# Prediction: a hundred times the dose

Phosphorus implanted into silicon is modelled here by a symmetric profile that ends at a distance $L$ from its mean depth $R_p$. With $s$ the distance from the mean, $w=(s/L)^2$ and $N_0=4.6\times10^{18}$ cm$^{-3}$ the peak concentration,

$$\ln\frac{N}{N_0}=-\frac72\left(w+\frac{w^2}{2}+\frac{w^3}{3}+\dots\right).$$

The black curve keeps every term; the coloured ones stop early. Each dot marks a junction, where a curve meets the background $N_B$. Suppose the dose rises a hundredfold, with the profile's shape and the background unchanged. Where do the five junctions go?

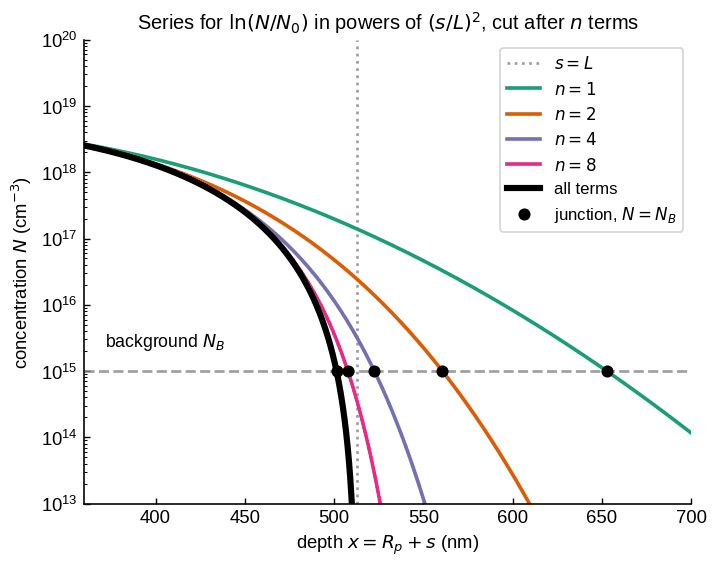

## Slide the curves up

Dose multiplies $N$ everywhere, so on this logarithmic axis each curve rises by two decades without changing shape. The dashed and dotted lines stay put. Each new junction therefore lies directly above the place where its curve now crosses $10^{13}$ cm$^{-3}$, the bottom of the frame.

**Prediction:** follow the curves down to that edge. The junction on the black curve will move by less than 10 nm, the one on the orange curve by about 50 nm. The teal curve's junction will leave the frame on the right. The magenta curve's junction will change sides of the dotted line, landing where the full profile contains no implanted atoms at all.

## Count the terms

The dotted line shows why. There $w=1$, and the bracket becomes $1+\frac12+\frac13+\dots$, which grows without limit, but very slowly. All terms together pull $N$ to zero; any finite number leaves some concentration behind.

To put the junction before the edge, a cut series must have fallen below the background by $w=1$:

$$1+\frac12+\dots+\frac1n>\frac27\ln\frac{N_0}{N_B}.$$

The right side is 2.41 for the figure as drawn, so six terms are enough. With the larger dose it is 3.73, and **the prediction is that 23 terms will be needed**.

The hard edge belongs to the model: in a real crystal, ions travelling along open channels can stop beyond it.